# Minimum thickness for depthwise spinodal layering in a dopant glass

A borosilicate glass of thickness $L$ = 10 nm lies on a silicon wafer after boron predeposition and is cooled. If its uniform composition becomes unstable, boron oxide can collect toward one face (depthwise layering) or toward one side of the film (lateral separation). A model with one cosine for each direction gives the thickness that layering requires. At each **Predict**, work out an answer before reading on.

## 1. Premises

Treat the glass as a binary mixture of constant molar volume, with local boron oxide mole fraction $c$ and mean value $c_0$. It fills $0\le z\le L$ in depth and $0\le x,y\le W$ laterally, so its volume is $V=LW^2$. At fixed temperature its free energy is taken to be

$$F=\int\left[f(c)+\kappa|\nabla c|^2\right]dV. \tag{1}$$

Here $f$ is the free-energy density of uniform glass and $\kappa$ is a positive constant. In this convention the gradient term carries no factor $1/2$. The model contains no elastic energy.

The faces and edges have two properties.

- They are **impermeable**. The reaction with the silicon is taken to have stopped, and nothing passes to the gas. The deviation $u=c-c_0$ therefore obeys $\langle u\rangle=0$, where the brackets denote a volume average.
- They are **neutral**. No surface energy depends on composition. Varying (1) leaves a surface term $2\kappa\,\partial_n u\,\delta u$, with $\partial_n$ the outward normal derivative, so the boundary condition is $\partial_n u=0$.

Call the uniform film *unstable* if some small deviation with $\langle u\rangle=0$ lowers $F$ at second order in its amplitude.

For the solvable model choose

$$f=-\frac{A}{2}u^2+\frac{B}{4}u^4,\qquad A=a\,(T_0-T), \tag{2}$$

with positive constants $a$, $B$ and $T_0$. We work at $T<T_0$, where $f''(c_0)=-A$ is negative and $A=|f''|$.

> **Predict.** A depth profile must have zero mean and zero slope at both faces. Which cosine meets these conditions with the smallest gradient? Does the film hold a whole wavelength of it, or half of one?

## 2. Two modes

The function $\cos kz$ has zero slope at $z=0$. Zero slope at $z=L$ requires $k=n\pi/L$ with integer $n$. The choice $n=0$ changes the mean composition and is excluded. The gentlest profile is thus $\cos(\pi z/L)$, which is half a wavelength: one face is enriched and the other is depleted.

The same argument applies along $x$. The model keeps these two functions:

$$u=p\cos\frac{\pi z}{L}+s\cos\frac{\pi x}{W}. \tag{3}$$

The amplitude $p$ measures layering, and $s$ measures lateral separation.

Over half a wavelength, odd powers of the cosine average to zero, $\cos^2$ and $\sin^2$ average to $1/2$, and $\cos^4$ averages to $3/8$. The averages over $x$ and $z$ factorise, giving

$$\langle u^2\rangle=\frac{p^2+s^2}{2},\qquad \langle u^4\rangle=\frac38\left(p^4+s^4\right)+\frac32p^2s^2,$$

$$\langle|\nabla u|^2\rangle=\frac{\pi^2}{2}\left(\frac{p^2}{L^2}+\frac{s^2}{W^2}\right).$$

Insert these in (1) and (2). The free energy per volume, measured from the uniform state, is

$$g(p,s)=-\frac{r_Lp^2+r_Ws^2}{4}+\frac{3B}{32}\left(p^4+s^4+4p^2s^2\right), \tag{4}$$

where

$$r_L=A-\frac{2\kappa\pi^2}{L^2},\qquad r_W=A-\frac{2\kappa\pi^2}{W^2}. \tag{5}$$

> **Predict.** In a very thin film the gradient cost of layering is large. Can the film avoid this cost by choosing a very small amplitude $p$?

## 3. The threshold

It cannot. The bulk gain $-Ap^2/4$ and the gradient cost $\kappa\pi^2p^2/(2L^2)$ both scale as $p^2$, so reducing the amplitude leaves their ratio unchanged. The sign of $r_L$ decides which is larger. Layering lowers $g$ at second order when $r_L>0$, that is, when

$$L>L_c=\pi\ell,\qquad \ell=\sqrt{\frac{2\kappa}{A}}=\sqrt{\frac{2\kappa}{|f''|}}. \tag{6}$$

Equation (4) has no term in $ps$, so the two amplitudes can be tested separately at this order. In terms of $L_c$,

$$r_L=A\left(1-\frac{L_c^2}{L^2}\right),\qquad r_W=A\left(1-\frac{L_c^2}{W^2}\right).$$

The lateral coefficient does not contain the thickness. A film with $L<L_c<W$ resists layering and is still unstable to lateral separation.

> **Predict.** Once $L$ exceeds $L_c$, what stops $p$ from growing? If both modes are unstable, does the lowest state of (4) contain both?

## 4. The model solved

The quartic term limits the growth. The stationary points of (4) satisfy

$$\frac{\partial g}{\partial p}=p\left[-\frac{r_L}{2}+\frac{3B}{8}p^2+\frac{3B}{4}s^2\right]=0,$$

$$\frac{\partial g}{\partial s}=s\left[-\frac{r_W}{2}+\frac{3B}{8}s^2+\frac{3B}{4}p^2\right]=0.$$

In each equation either the amplitude or the bracket vanishes, which gives four kinds of solution.

| State | $p^2$ | $s^2$ | Condition |
|---|---|---|---|
| Uniform | $0$ | $0$ | none |
| Layered | $4r_L/(3B)$ | $0$ | $r_L>0$ |
| Lateral | $0$ | $4r_W/(3B)$ | $r_W>0$ |
| Mixed | $4(2r_W-r_L)/(9B)$ | $4(2r_L-r_W)/(9B)$ | both squares positive |

The layered state has

$$p=\pm\sqrt{\frac{4A}{3B}\left(1-\frac{L_c^2}{L^2}\right)},\qquad g_L=-\frac{r_L^2}{6B}. \tag{7}$$

Its amplitude rises continuously from zero at $L=L_c$. The two signs have equal free energy, so with neutral faces the boron-rich layer can lie either against the silicon or at the outer face. The lateral state likewise has $g_W=-r_W^2/(6B)$.

At the mixed state the second derivatives are $g_{pp}=3Bp^2/4$, $g_{ss}=3Bs^2/4$ and $g_{ps}=3Bps/2$. Their determinant,

$$g_{pp}g_{ss}-g_{ps}^2=-\frac{27}{16}B^2p^2s^2,$$

is negative. The mixed state is therefore a saddle point, and the lowest state contains at most one mode.

For $W>L>L_c$ we have $r_W>r_L>0$ and hence $g_W<g_L$. Passing the threshold makes layering a downhill direction from the uniform state, while the lowest state of the two-mode model is the lateral one.

> **Predict.** Cooling increases $A$. Does $L_c$ rise or fall, and which mode becomes unstable first in a film that is wider than it is thick?

## 5. Cooling the film

Since $L_c\propto(T_0-T)^{-1/2}$, the critical thickness falls on cooling. It passes $W$ before it reaches $L$, so the lateral mode becomes unstable first. Setting $r_W=0$ and $r_L=0$ in (5) gives the two onset temperatures:

$$T_W=T_0-\frac{2\kappa\pi^2}{aW^2},\qquad T_L=T_0-\frac{2\kappa\pi^2}{aL^2}. \tag{8}$$

Take a patch of the 10 nm film with width $W$ = 100 nm. The following parameters are assumed, so the numbers that follow describe this model glass and are not measured properties of borosilicate glass:

- $c_0$ = 0.3
- $T_0$ = 800 K
- $a$ = 1.0 × 10⁶ J/(m³ K)
- $B$ = 4.0 × 10⁹ J/m³
- $\kappa$ = 2.0 × 10⁻¹⁰ J/m

Equation (8) gives $T_W$ = 799.6 K and $T_L$ = 760.5 K. Between them lies an interval of 39.1 K in which the uniform film is unstable laterally and stable against layering.

In each row below, the film is assumed to reach the stated temperature while still uniform.

| $T$ (K) | $A$ (J/m³) | $L_c$ (nm) | Unstable modes of (3) | Layered amplitude, $p>0$ |
|---|---|---|---|---|
| 780 | 2.0 × 10⁷ | 14.0 | lateral | no layered state |
| 740 | 6.0 × 10⁷ | 8.11 | lateral and depthwise | 0.0827 |
| 700 | 1.0 × 10⁸ | 6.28 | lateral and depthwise | 0.142 |

At 740 K the layered state has face compositions $c_0\pm p$ of 0.383 and 0.217. Its free energy is $g_L$ = −1.75 × 10⁴ J/m³, compared with $g_W$ = −1.48 × 10⁵ J/m³ for the lateral state.

> **Predict.** The model kept one depth function out of infinitely many. Could a better-shaped profile, or a different $f$, make a film thinner than $L_c$ unstable to layering?

## 6. Comparison with the general statement

Let $f$ be any smooth function with $f''(c_0)=-A<0$. Expand an arbitrary smooth depth profile of zero mean as

$$u(z)=\sum_{n\ge1}p_n\cos\frac{n\pi z}{L}.$$

In the Taylor expansion of $f$ about $c_0$, the linear term drops out because $\langle u\rangle=0$. The cosines are orthogonal, and so are the sines that appear in $du/dz$. To second order, the change in free energy is

$$\frac{\Delta F}{V}=\frac14\sum_{n\ge1}\left(\frac{2\kappa n^2\pi^2}{L^2}-A\right)p_n^2. \tag{9}$$

The coefficient of $p_n^2$ increases with $n$ and is negative when $L>nL_c$. If $L\le L_c$, no coefficient is negative, and no combination of modes makes the sum negative. If $L>L_c$, the first mode does so by itself. This proves the general statement:

**For the free energy (1) with $f''<0$ and neutral, impermeable faces, the uniform film is unstable to depthwise layering if and only if $L>\pi\sqrt{2\kappa/|f''|}$.**

The two-mode model gives this threshold exactly because its depth function is the term of (9) with the lowest coefficient, and the terms do not couple at second order. In all three rows of the table $L<2L_c$, so no higher depth mode is unstable there.

For the quartic density (2), the full change in $F/V$ is (9) plus $B\langle u^4\rangle/4$, which is positive for any nonzero profile. With that density and $L\le L_c$, depth profiles of finite amplitude also raise the free energy.

> **Predict.** Could a disturbance that varies both in depth and laterally grow in a film thinner than $L_c$?

Consider the three-dimensional modes

$$u\propto\cos\frac{n\pi z}{L}\cos\frac{m\pi x}{W}\cos\frac{j\pi y}{W},\qquad k^2=\pi^2\left(\frac{n^2}{L^2}+\frac{m^2+j^2}{W^2}\right),$$

with non-negative integers $n,m,j$ that are not all zero. Let the flux be $-M\nabla\mu$, where $M$ is a constant positive mobility and $\mu=f'(c)-2\kappa\nabla^2c$ is the variational derivative of (1). Conservation of material gives the Cahn–Hilliard equation, $\partial u/\partial t=M\nabla^2\mu$.

To first order in $u$, a mode has $\mu-f'(c_0)=(2\kappa k^2-A)u$, so it sends no flux through the boundaries. Its amplitude varies as $e^{\sigma t}$, with

$$\sigma=Mk^2\left(A-2\kappa k^2\right). \tag{10}$$

Growth requires $k<\pi/L_c$. Every mode with $n\ge1$ has $k\ge\pi/L$, and lateral variation increases $k$ further. No mode with depth dependence therefore grows when $L\le L_c$. Among the modes with $n=0$ the smallest wavenumber is $\pi/W$, so lateral separation starts whenever $W>L_c$, whatever the thickness.

> **Predict.** The single cosine gives the correct threshold. Above threshold, is its amplitude (7) larger or smaller than the face amplitude of the full stationary profile?

## 7. The full layered profile

Return to the density (2). A stationary depth profile at fixed mean composition has constant $\mu$. Seek a monotonic profile that is odd about the midplane and runs from $-u_m$ at one face to $u_m$ at the other. At the midplane both $u$ and $d^2u/dz^2$ vanish, so $\mu=0$ and

$$2\kappa\frac{d^2u}{dz^2}=-Au+Bu^3.$$

Multiply by $du/dz$ and integrate, using the zero slope at the faces:

$$\kappa\left(\frac{du}{dz}\right)^2=\left(u_m^2-u^2\right)\left[\frac A2-\frac B4\left(u_m^2+u^2\right)\right].$$

Put $u=u_m\sin\theta$ and $w=Bu_m^2/A$, with $0<w<1$. Integrating $dz$ across the film gives

$$L=\ell\int_{-\pi/2}^{\pi/2}\frac{d\theta}{\sqrt{1-\tfrac12w\left(1+\sin^2\theta\right)}}. \tag{11}$$

The integrand exceeds 1, increases with $w$ and tends to 1 as $w\to0$. These profiles therefore require $L>\pi\ell$, and their amplitude vanishes at the threshold (6).

For comparison, solve (7) for the thickness:

$$L=\frac{\pi\ell}{\sqrt{1-\tfrac34w_1}},\qquad w_1=\frac{Bp^2}{A}. \tag{12}$$

This is (11) with $\sin^2\theta$ replaced by its mean, $1/2$. To first order the two expressions are $L_c(1+3w/8)$ and $L_c(1+3w_1/8)$, so the amplitudes agree to leading order near threshold.

The integrand of (11) is a strictly convex function of $\sin^2\theta$. By Jensen's inequality, (11) gives a greater thickness than (12) at equal amplitude. Both thicknesses increase with amplitude, so at equal thickness $u_m<|p|$.

For the 10 nm model film at 740 K, $L/\ell$ = 3.87. Solving (11) gives $w$ = 0.447 and $u_m$ = 0.0818. The single-cosine amplitude, 0.0827, is larger by 1.1 percent.

> **Predict.** A shorter predeposition leaves a glass of the same composition and width but half the thickness. Can it layer at 740 K? How far must it be cooled, and what happens to the lateral onset?

## 8. A thinner glass

The critical thickness depends on $\kappa$ and $f''$, so at 740 K it is still 8.11 nm. The new film, 5 nm thick, is below it and is stable against layering.

By (8), halving $L$ multiplies the required undercooling $T_0-T_L$ by four, from 39.5 K to 158 K. The uniform thinner film becomes unstable to layering below 642.1 K. Its lateral onset contains no $L$ and remains at 799.6 K.

Equation (8) gives both onsets at any thickness, and the figure plots them against $L$ for $W$ = 100 nm and the assumed $T_0$, $a$ and $\kappa$. Between the curves the uniform film is unstable only to lateral separation; below the $T_L$ curve, which falls steeply as the film thins, it is unstable to layering as well. The horizontal line at 740 K crosses that curve at $L_c$ = 8.11 nm, so at this temperature the 10 nm film can layer and the 5 nm film cannot.

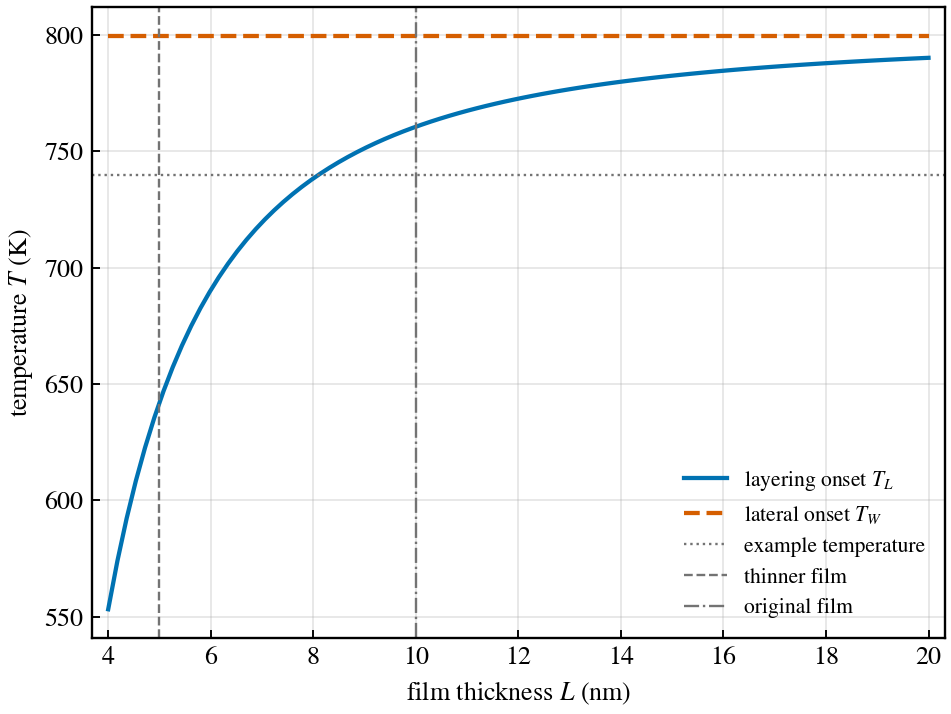

